# Escape probability of straight dislocations from a trench

## Statement

A trench of width $w$, height $h$ and unlimited length has vertical oxide walls and is filled with crystal. Dislocations start on its floor and run upward as straight lines at elevation $\theta$ above the floor plane, $0<\theta<\pi/2$. Starting points are uniform over the floor, and the azimuth $\varphi$, measured from the direction across the trench, is uniform over the full circle. A line that meets a wall below the height $h$ ends there; a line that reaches the height $h$ first escapes. With

$$s=\frac{h\cot\theta}{w}$$

the escaping fraction is

$$P(s)=\begin{cases}1-\dfrac{2s}{\pi}, & s\le 1,\\[2mm] \dfrac{2}{\pi}\left(\arcsin\dfrac1s-s+\sqrt{s^2-1}\right), & s\ge 1.\end{cases}$$

Its limits and crossovers are as follows.

- **Small $s$:** $P=1-2s/\pi$, with no further correction up to $s=1$.
- **Large $s$:** $P=\dfrac{1}{\pi s}\left(1+\dfrac{1}{12s^2}+\dfrac{1}{40s^4}+\dots\right)$.
- **Bounds for $s\ge1$:** $\dfrac{1}{\pi s}\le P\le\dfrac{\pi-2}{\pi s}$.
- **Half escape:** $P=1/2$ at $s=\pi/4$.
- **Change of branch:** $s=1$, where $P=1-2/\pi$ and the relative response to $s$ is steepest.
- **Meeting of the two limiting laws:** $s_+=\left(\pi+\sqrt{\pi^2-8}\right)/4=$ 1.13.

In terms of the separate parameters:

| Parameter | Small side | Large side | Crossover $s=1$ |
|---|---|---|---|
| $h$ | $1-\dfrac{2h\cot\theta}{\pi w}$ | $\dfrac{w\tan\theta}{\pi h}\left(1+\dfrac{w^2\tan^2\theta}{12h^2}\right)$ | $h=w\tan\theta$ |
| $w$ | $\dfrac{w\tan\theta}{\pi h}\left(1+\dfrac{w^2\tan^2\theta}{12h^2}\right)$ | $1-\dfrac{2h\cot\theta}{\pi w}$ | $w=h\cot\theta$ |
| $\theta$ | $\dfrac{w\theta}{\pi h}\left[1+\theta^2\left(\dfrac13+\dfrac{w^2}{12h^2}\right)\right]$ | $1-\dfrac{2h}{\pi w}\left(\delta+\dfrac{\delta^3}{3}\right)$ | $\theta=\arctan(h/w)$ |

Here $\delta=\pi/2-\theta$. The entries for small $w$, large $h$ and both ends of $\theta$ are truncated series; the other two hold as written up to the crossover.

## Dimensional analysis

The probability depends on two lengths and one angle, so it can depend on $h/w$ and $\theta$ alone. Scaling the whole cross-section by a common factor leaves it unchanged.

Geometry removes one more variable. Stretch the vertical axis by a factor $\lambda$. Then $h$ becomes $\lambda h$ and $\tan\theta$ becomes $\lambda\tan\theta$, while the horizontal projection of every line, and hence the wall it meets or misses, stays the same. The probability is therefore a function of the invariant combination $h\cot\theta/w=s$. This number is the horizontal run of a line over the full height, in units of the trench width.

## Proof of the two branches

Over the height $h$ a line drifts across the trench by $h\cot\theta\,|\cos\varphi|=sw|\cos\varphi|$. Its initial distance from the wall it approaches is uniform between 0 and $w$. It escapes if that distance exceeds the drift, so at fixed azimuth the escape probability is $\max(0,\,1-s|\cos\varphi|)$. The four quadrants contribute equally:

$$P=\frac2\pi\int_0^{\pi/2}\max(0,\,1-s\cos\varphi)\,d\varphi .$$

For $s\le1$ the integrand is $1-s\cos\varphi$ throughout, and the integral gives $1-2s/\pi$.

For $s\ge1$ it vanishes below $\varphi_c=\arccos(1/s)$. Then

$$P=\frac2\pi\left[\frac\pi2-\varphi_c-s(1-\sin\varphi_c)\right],$$

and $\pi/2-\varphi_c=\arcsin(1/s)$ with $s\sin\varphi_c=\sqrt{s^2-1}$ gives the second branch.

## Large $s$: tail and bounds

The integrand vanishes at $\varphi_c$, so moving this limit adds nothing to the derivative:

$$\frac{dP}{ds}=-\frac2\pi\int_{\varphi_c}^{\pi/2}\cos\varphi\,d\varphi=-\frac2\pi\left(1-\sqrt{1-\frac1{s^2}}\right),\qquad s\ge1 .$$

Since $0\le P\le(2/\pi)\arcsin(1/s)$, $P$ tends to zero as $s\to\infty$. Expand

$$1-\sqrt{1-u^{-2}}=\frac{1}{2u^2}+\frac{1}{8u^4}+\frac{1}{16u^6}+\dots$$

and integrate from $s$ to infinity:

$$P=\frac2\pi\left(\frac1{2s}+\frac1{24s^3}+\frac1{80s^5}+\dots\right).$$

This is the stated tail. All coefficients of the binomial series are positive, so $\pi sP$ decreases with $s$, from $\pi-2$ at $s=1$ towards 1. The two bounds follow.

The series also gives the height needed for a small target $P$. Solving $\pi sP=1+1/(12s^2)+\dots$ by iteration yields

$$s=\frac{1}{\pi P}+\frac{\pi P}{12}+O(P^3),\qquad h=s\,w\tan\theta .$$

## The limits of the elevation

At fixed $h/w$ and small $\theta$, $1/s=(w/h)(\theta+\theta^3/3+\dots)$. Inserted into the first two terms of the tail, this gives the small-angle entry of the table. The term $1/3$ comes from the tangent, the term $w^2/(12h^2)$ from the correction to the tail.

Near the vertical, $\cot\theta=\tan\delta=\delta+\delta^3/3+\dots$, and the linear branch gives the other entry. The deficit $1-P$ is thus of first order in the tilt $\delta$.

## The crossover region

**Smoothness at $s=1$.** Put $t=\sqrt{s^2-1}$. Because $\arcsin(1/s)=\pi/2-\arctan t$, the upper branch is

$$P=1-\frac{2s}\pi+\frac2\pi\,(t-\arctan t).$$

The last term is positive and begins as $2t^3/(3\pi)$. For $s=1+\varepsilon$ it is $\dfrac{4\sqrt2}{3\pi}\,\varepsilon^{3/2}$ to leading order. Hence $P$ and its slope are continuous at $s=1$, while the second derivative diverges as $s$ approaches 1 from above.

**Local exponent.** Define $n=-d\ln P/d\ln s$, so that locally $P\propto h^{-n}$ and $P\propto w^{n}$. On the lower branch

$$n=\frac{2s}{\pi-2s},$$

which rises from 0, passes 1 at $s=\pi/4$, and reaches $2/(\pi-2)=$ 1.75 at $s=1$.

On the upper branch write $\pi sP=\sum_k a_ks^{-2k}$ with $a_k>0$. Then $n-1$ is the mean of $2k$ with weights $a_ks^{-2k}$. Its derivative with respect to $\ln s$ is minus the variance of $2k$, so $n$ falls from its value at $s=1$ towards 1. The maximum of $n$ therefore lies at the change of branch: there a given infinitesimal relative increase in height lowers the escape fraction by the largest relative amount.

For the angle, $d\ln s/d\theta=-2/\sin2\theta$, and so $d\ln P/d\theta=2n/\sin2\theta$.

**Meeting of the limiting laws.** Equating $1-2s/\pi$ and $1/(\pi s)$ gives $2s^2-\pi s+1=0$, whose larger root is $s_+$. For $s>1$ both laws lie below $P$. The relative shortfall of the linear law grows with $s$, because its absolute shortfall grows while $P$ falls. That of the tail shrinks, because $\pi sP$ decreases. A two-piece estimate, linear up to $s_+$ and $1/(\pi s)$ beyond, is therefore worst at $s_+$, where it is low by 8.37 %.

$s=h\cot\theta/w$, the only parameter of $P$, runs along the horizontal axis of the plot, which compares the full result with the two limiting laws. The full curve coincides with the linear law up to $s=1$ and then lies above both laws. At their larger crossing, $s_+=$ 1.13, it still passes visibly above the point where they meet.

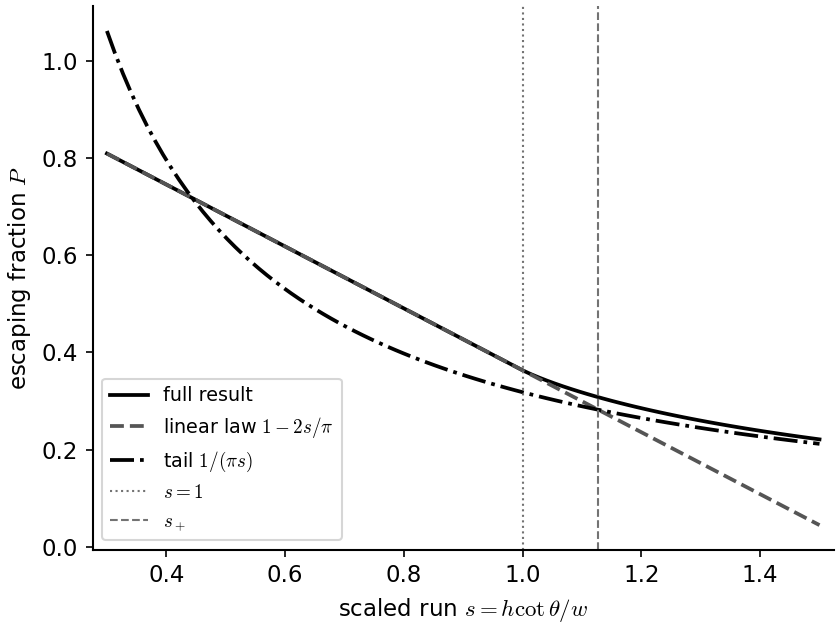

## Lines per length of trench

Let the floor carry $n_0$ dislocations per area. The number escaping per length of trench is $\Lambda=n_0wP$, with the limits

$$\Lambda=n_0\left(w-\frac{2h\cot\theta}{\pi}\right)\quad(s\le1),\qquad \Lambda\simeq\frac{n_0w^2\tan\theta}{\pi h}\quad(s\gg1).$$

In a wide trench the trapped number per length, $2n_0h\cot\theta/\pi$, does not depend on $w$. In a narrow one the escaping number falls as the square of the width: one factor $w$ counts the starting points, the other is the escape fraction.

## Numbers for GaAs in an oxide trench on silicon

Take a model GaAs filling between SiO$_2$ walls on silicon, with $w=$ 200 nm and an assumed elevation $\theta=$ 55°. The materials enter through this geometry alone. The change of branch lies at $h=w\tan\theta=$ 286 nm, and half escape at $h=$ 224 nm.

| $h$ (nm) | $s$ | $P$ | $n$ |
|---|---|---|---|
| 100 | 0.350 | 0.777 | 0.287 |
| 200 | 0.700 | 0.554 | 0.804 |
| 400 | 1.40 | 0.239 | 1.12 |
| 1000 | 3.50 | 0.0916 | 1.01 |
| 2000 | 7.00 | 0.0455 | 1.00 |

The first two heights lie on the linear branch, the last three on the upper one.

**Width and angle.** At $h=$ 400 nm the crossover width is $h\cot\theta=$ 280 nm, so the trench is on the narrow side. The crossover elevation is $\arctan(h/w)=$ 63.4°, above the assumed one. To first order, one degree more elevation raises $P$ by 4.16 % of its value.

**Target fraction.** For $P=$ 0.05 the full formula requires $s=$ 6.379, hence a height of 1820 nm. The two-term inversion gives 1820 nm.

**Lines per length.** With an assumed floor density $n_0=$ 10⁹ cm$^{-2}$ and $h=$ 1000 nm, $\Lambda=$ 1830 cm$^{-1}$. Halving the width at this height doubles $s$ and multiplies $\Lambda$ by 0.249, against $1/4$ from the leading quadratic law.